\section*{Fisher renormalisation in an alloy film of fixed composition}

\subsection*{The statement and the model}

A closed alloy film and a film that exchanges atoms with a reservoir can pass through the same critical point with different critical exponents. The difference follows from one constraint: the closed film keeps its composition.

Take a model ternary semiconductor alloy on a rigid lattice, treated as three-dimensional. Species A and B order on two equivalent sublattices below a critical temperature. A third, mobile species C occupies a site fraction $x$ and has chemical potential $\mu$. The order parameter $m$ is the difference in A occupancy between the sublattices, and $h$ is its conjugate field. Interchange of the sublattices maps $(m,h)$ to $(-m,-h)$. All fields other than $T$, $\mu$ and $h$ are held fixed. An open film has fixed $\mu$; a closed film has fixed $x$.

The exponents at fixed $\mu$ are called ideal. With $\tau$ the reduced distance from the critical line, the heat capacity varies as $|\tau|^{-\alpha}$, the order parameter as $|\tau|^{\beta}$, the susceptibility as $|\tau|^{-\gamma}$ and the correlation length as $|\tau|^{-\nu}$. At the critical temperature $m\sim h^{1/\delta}$, and the order-parameter correlation at distance $R$ decays as $R^{-(d-2+\eta)}$. A subscript $x$ marks exponents of the closed film, defined with $t=(T-T_0)/T_0$, where $T_0$ is its critical temperature. The result, for $0<\alpha<1$, is
\begin{equation}
|\tau|\sim|t|^{1/(1-\alpha)},\qquad
\alpha_x=-\frac{\alpha}{1-\alpha},\qquad
(\beta_x,\gamma_x,\nu_x)=\frac{(\beta,\gamma,\nu)}{1-\alpha},
\label{result}
\end{equation}
with $\delta_x=\delta$ and $\eta_x=\eta$. A negative $\alpha_x$ describes a heat capacity that stays finite at the critical point.

\subsection*{First derivation: thermodynamics along the path of fixed composition}

\textbf{Step 1: the potential.} Let $\mu_0$ and $x_0$ be the values of $\mu$ and $x$ at the critical point of the closed film, and put $u=(\mu-\mu_0)/(k_BT_0)$. Let $\omega$ be the grand potential per site in units of $k_BT_0$. Then $x=-\partial\omega/\partial u$, and the entropy per site in units of $k_B$ is $s=-\partial\omega/\partial t$. Near the critical point the critical line is $t=cu$ with $c\neq0$, so the ideal distance is
\begin{equation}
\tau=t-cu .
\label{tau}
\end{equation}
At $h=0$ write a regular part to second order and a singular part:
\begin{equation}
\omega=\omega_0-s_0t-x_0u-\tfrac12pt^2-qtu-\tfrac12ku^2
-\frac{K_\pm|\tau|^{2-\alpha}}{(1-\alpha)(2-\alpha)} .
\label{omega}
\end{equation}
The amplitudes $K_\pm>0$ belong to the two signs of $\tau$. Two derivatives of the last term give the ideal singular heat capacity, $Z=K_\pm|\tau|^{-\alpha}$.

\textbf{Step 2: the constraint.} Differentiation with respect to $u$ gives
\begin{equation}
x-x_0=qt+ku-\frac{cK_\pm}{1-\alpha}\,\mathrm{sgn}(\tau)|\tau|^{1-\alpha}.
\label{x}
\end{equation}
Set the left side to zero, insert $u=(t-\tau)/c$ and multiply by $c$:
\begin{equation}
(k+qc)\,t=k\tau+\frac{c^2K_\pm}{1-\alpha}\,\mathrm{sgn}(\tau)|\tau|^{1-\alpha}.
\label{constraint}
\end{equation}
The factor $k+qc$ is the derivative $dx/du$ along the critical line. Take it to be positive, so that $t$ and $\tau$ have the same sign near the critical point. For $0<\alpha<1$ the last term dominates as $\tau\to0$, hence
\begin{equation}
|\tau|\simeq\left[\frac{(1-\alpha)(k+qc)}{c^2K_\pm}\,|t|\right]^{1/(1-\alpha)} .
\label{invert}
\end{equation}
The composition constraint makes $\mu$ move with temperature, and the state approaches the critical line more closely than $t$ suggests.

\textbf{Step 3: powers of the distance.} Substitution of \eqref{invert} into $m\sim|\tau|^\beta$ and $\xi\sim|\tau|^{-\nu}$ divides $\beta$ and $\nu$ by $1-\alpha$. For the susceptibility take the disordered side at $h=0$. There $m=0$ for every $u$, so $\partial m/\partial u=0$, and the susceptibilities at fixed $x$ and fixed $u$ agree. Therefore $\gamma$ is divided by $1-\alpha$ too.

\textbf{Step 4: the heat capacity.} At fixed $x$,
\begin{equation}
\left(\frac{\partial s}{\partial t}\right)_x
=\frac{\partial s}{\partial t}-\frac{(\partial s/\partial u)^2}{\partial x/\partial u},
\label{legendre}
\end{equation}
where the derivatives on the right are taken with $t$ and $u$ as independent variables. From \eqref{omega} they are $p+Z$, $q-cZ$ and $k+c^2Z$. Combining the fractions gives
\begin{equation}
\left(\frac{\partial s}{\partial t}\right)_x
=\frac{k+2qc+pc^2}{c^2}-\frac{(k+qc)^2}{c^2\,(k+c^2Z)} .
\label{cx}
\end{equation}
As $Z\to\infty$ the divergence has cancelled. The remaining singular term is proportional to $1/Z\sim|\tau|^{\alpha}\sim|t|^{\alpha/(1-\alpha)}$, which is $\alpha_x=-\alpha/(1-\alpha)$. The heat capacity equals $k_B(1+t)$ times \eqref{cx}, and this analytic factor leaves the exponent unchanged.

\textbf{Step 5: the two unchanged exponents.} For $h\neq0$ let the singular potential be $|h|^{(2-\alpha)/\Delta}W(y)$ with $y=\tau/|h|^{1/\Delta}$, $\Delta=\beta+\gamma$ and $\alpha+2\beta+\gamma=2$. At $t=0$ the constraint becomes
\begin{equation}
k\,y\,|h|^{\alpha/\Delta}-c^2W'(y)=0 .
\label{delta}
\end{equation}
A regular term in $h^2$ in $x$ is smaller than the singular term, of order $|h|^{(1-\alpha)/\Delta}$, because $2\Delta=2-\alpha+\gamma>1-\alpha$. As $h\to0$ the first term of \eqref{delta} vanishes, and $y$ tends to a root $y_0$ of $W'$. Such a root exists and is unique when $-W''>0$, because $-W'$ then rises from $-\infty$ to $+\infty$ in accordance with \eqref{omega}. Thus $m\sim|h|^{\beta/\Delta}$ with a constant fixed by $y_0$, taken to be nonzero, and $\delta=\Delta/\beta$ is unchanged. At $t=h=0$ both films have $\tau=0$ and $u=0$. Their correlations at any fixed distance agree in the large-system limit, so $\eta$ is unchanged.

\textbf{Step 6: the logarithmic case.} For $\alpha=0$ with singular part $\tfrac12K\tau^2\ln|\tau|$, the constraint reads
\begin{equation}
(k+qc)t=k\tau-c^2K\tau\left(\ln|\tau|+\tfrac12\right),
\qquad
\tau\simeq\frac{(k+qc)\,t}{c^2K\ln(1/|t|)} .
\label{log}
\end{equation}
The powers keep their ideal exponents and acquire logarithmic factors. The heat capacity becomes finite, with a cusp proportional to $1/\ln(1/|t|)$.

\subsection*{Second derivation: a renormalisation-group flow of the constraint}

\textbf{Step 1: sum over the hidden species.} Start now from a statistical model with $N$ sites. Let $\varepsilon_i$ be a local energy variable of the ordering atoms, $E=\sum_i\varepsilon_i$, and let $x_i$ be a coarse-grained deviation of the C density from a reference value. Give the $x_i$ the weight
\begin{equation}
\exp\left[-\sum_i\left(\frac{x_i^2}{2\sigma^2}+\lambda x_i\varepsilon_i\right)\right],
\qquad \sum_i x_i=N\bar x .
\label{weight}
\end{equation}
Under the constraint, the Gaussian variables have mean $\bar x$ and covariance $\sigma^2(\delta_{ij}-1/N)$. Their integral is therefore proportional to
\begin{equation}
\exp\left[-\lambda\bar xE+\tfrac12\lambda^2\sigma^2\sum_i\varepsilon_i^2
-\frac{w}{2N}E^2\right],\qquad w=\lambda^2\sigma^2>0 .
\label{nonlocal}
\end{equation}
The local quadratic term also occurs without the constraint and is absorbed in the ideal model. The constraint leaves the term in $E^2/N$, which couples all sites equally. Collect the terms linear in $E$ into $-rE$, where $r$ depends smoothly on temperature and $\bar x$.

\textbf{Step 2: reduce it to the ideal model.} Let the ideal model have weight $e^{-H_0-\tau E}$, partition function $Z_0(\tau)$ and $f(\tau)=-\ln Z_0/N$. Here $\tau$ is measured from the ideal critical point, with the offset included in $H_0$. Completing the square gives, for any $\tau$,
\begin{equation}
-rE-\frac{wE^2}{2N}=-\tau E+\frac{N(\tau-r)^2}{2w}
-\frac{w}{2N}\left[E-\frac{N(\tau-r)}{w}\right]^2 .
\label{square}
\end{equation}
Dropping the last, non-positive term bounds the constrained free energy per site $f_x$ from below by
\begin{equation}
\Phi(\tau)=f(\tau)-\frac{(\tau-r)^2}{2w}.
\label{phi}
\end{equation}
Since $f''=-\mathrm{Var}(E)/N\le0$, $\Phi$ has one maximum, at $\tau=r+wf'(\tau)$. There the bracket in \eqref{square} is $E-\langle E\rangle$, and Jensen's inequality gives $f_x\le\Phi+w\,\mathrm{Var}(E)/(2N^2)$. Away from criticality $\mathrm{Var}(E)/N$ is finite, so $f_x=\max_\tau\Phi(\tau)$ as $N\to\infty$.

\textbf{Step 3: rescale.} Increase the length unit by a factor $\ell>1$. The ideal model obeys
\begin{equation}
f(\tau,h)=g(\tau)+\ell^{-d}f(\ell^{y}\tau,\ell^{y_h}h),\qquad
g=g_0+g_1\tau-\tfrac12A\tau^2,
\label{rg}
\end{equation}
with $y=1/\nu$ and $A>0$. Insert this in \eqref{phi}, put $\tau'=\ell^y\tau$, and collect the quadratic and linear terms. The function to be maximised keeps its form, apart from a constant, with
\begin{equation}
w'=\frac{\ell^{2y-d}\,w}{1+Aw},\qquad
r'=\frac{\ell^{y}(r+g_1w)}{1+Aw}.
\label{flow}
\end{equation}
Neither the square nor its recursion contains $h$, so $h'=\ell^{y_h}h$ is unchanged. A term $\tau^n$ in $g$ would generate a coefficient that is multiplied by $\ell^{d-ny}$ at each step. For $2y>d$ and $n\ge3$ this factor is below one.

\textbf{Step 4: find the new fixed point.} Hyperscaling, $d\nu=2-\alpha$, gives $2y-d=\alpha y$. For $\alpha>0$ the point $w=0$ is therefore unstable. The other fixed point satisfies
\begin{equation}
1+Aw_*=\ell^{2y-d},\qquad
\left.\frac{\partial w'}{\partial w}\right|_{w_*}=\ell^{d-2y}<1,\qquad
\left.\frac{\partial r'}{\partial r}\right|_{w_*}=\ell^{d-y}.
\label{fixed}
\end{equation}
It attracts $w$, while the distance of $r$ from its critical value grows with exponent
\begin{equation}
y_x=d-y=(1-\alpha)y .
\label{yx}
\end{equation}

\textbf{Step 5: read off the exponents.} The distance of $r$ from criticality is linear in $t$. The scaling relations with thermal exponent $y_x$ give
\begin{equation}
\nu_x=\frac1{y_x},\quad
2-\alpha_x=\frac d{y_x},\quad
\beta_x=\frac{d-y_h}{y_x},\quad
\gamma_x=\frac{2y_h-d}{y_x}.
\label{read}
\end{equation}
The ideal exponents have $y$ in place of $y_x$, so \eqref{yx} reproduces \eqref{result}. In particular, $\alpha_x=2-(2-\alpha)/(1-\alpha)=-\alpha/(1-\alpha)$. The expressions $\delta=y_h/(d-y_h)$ and $\eta=d+2-2y_h$ contain no thermal exponent and stay unchanged.

For $\alpha=0$, $2y=d$ and \eqref{flow} gives $1/w_n=1/w_0+nA$ after $n$ steps. The coupling decays as $1/n$. The distance in $r$ grows as $\ell^{ny}/n$ for large $n$, and it reaches order one when $n$ is proportional to $\ln(1/|t|)$. This gives $\tau\sim t/\ln(1/|t|)$, in agreement with \eqref{log}.

\subsection*{Numbers for the model film}

Assume $\alpha=$ 0.11 and $\beta=$ 0.33, and obtain the other ideal exponents from $\gamma=2-\alpha-2\beta$, $3\nu=2-\alpha$, $\delta=1+\gamma/\beta$ and $\eta=2-\gamma/\nu$.

\begin{center}
\begin{tabular}{lcc}
Exponent & Open film & Closed film\\ \hline
$\alpha$ & 0.11 & −0.124\\
$\beta$ & 0.33 & 0.371\\
$\gamma$ & 1.23 & 1.38\\
$\nu$ & 0.630 & 0.708\\
$\delta$ & 4.73 & 4.73\\
$\eta$ & 0.0476 & 0.0476
\end{tabular}
\end{center}

For a finite temperature offset, keep both terms of \eqref{constraint}. Assume $T_0=$ 600 K, $q=0$, $k>0$ and $\rho=c^2K_+/k=$ 0.8. Above $T_0$,
\begin{equation}
t=\tau+\frac{\rho}{1-\alpha}\tau^{1-\alpha},\qquad
\frac{d\ln\tau}{d\ln t}
=\frac{1+\rho\tau^{-\alpha}/(1-\alpha)}{1+\rho\tau^{-\alpha}} .
\label{local}
\end{equation}
At 0.6 K above $T_0$, the closed film has $T_0\tau=$ 0.189 K. An open film at $\mu_0$ has $\tau=t$. With $\xi\sim\tau^{-\nu}$ and the same amplitude, the correlation length of the closed film is 2.07 times that of the open film. The local exponent in \eqref{local} is 1.08, below its limit $1/(1-\alpha)=$ 1.12. A power-law fit around this offset therefore returns a value between the ideal and the renormalised exponent.

The local exponent $d\ln\tau/d\ln t$ from \eqref{local} is plotted against the temperature offset above $T_0$ for three values of $\rho$, with $\alpha=$ 0.11 and $T_0=$ 600 K held fixed. Each curve rises towards $1/(1-\alpha)$ as the offset shrinks, and a larger $\rho$ brings it closer to this limit at a given offset. The rise is slow: over the whole range shown, all three curves stay between the open-film value and the limit.

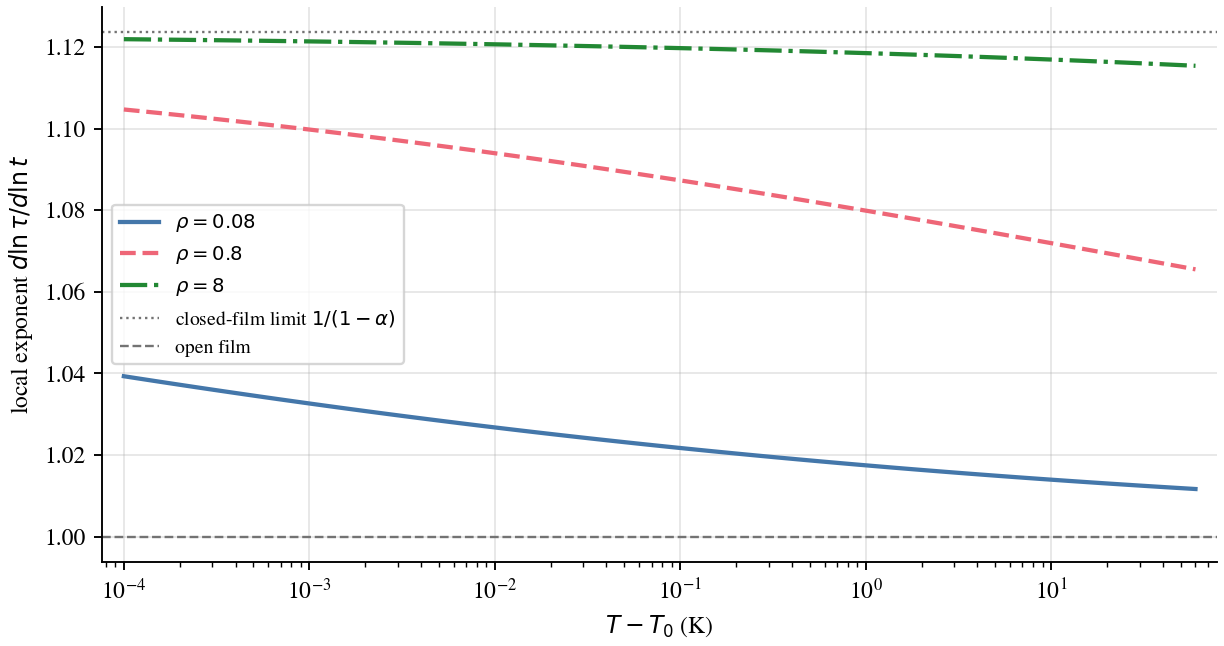

\subsection*{What each route assumes}

\textbf{Thermodynamic route.} It assumes the singular form \eqref{omega}, a smooth critical line with $c\neq0$, and a composition that varies along this line, $k+qc>0$. For $\delta$ it adds the scaling form in $h$, with $-W''>0$ and a nonzero order parameter at $y_0$. For $\eta$ it adds agreement of local correlations between the two ensembles. It uses no hyperscaling relation.

\textbf{Renormalisation-group route.} It assumes Gaussian hidden variables coupled linearly to the local energy, and an ideal model whose critical behaviour survives the absorbed local term. It also assumes the recursion \eqref{rg} with $A>0$ and a regular part independent of $h$, hyperscaling, and a distance in $r$ that is linear in $t$. It does not assume the singular power law \eqref{omega}; the exponents come from the eigenvalues of the flow.

Both routes require equilibrium, a C species free to redistribute, and a constraint on its total amount. The power-law result \eqref{result} further requires $0<\alpha<1$.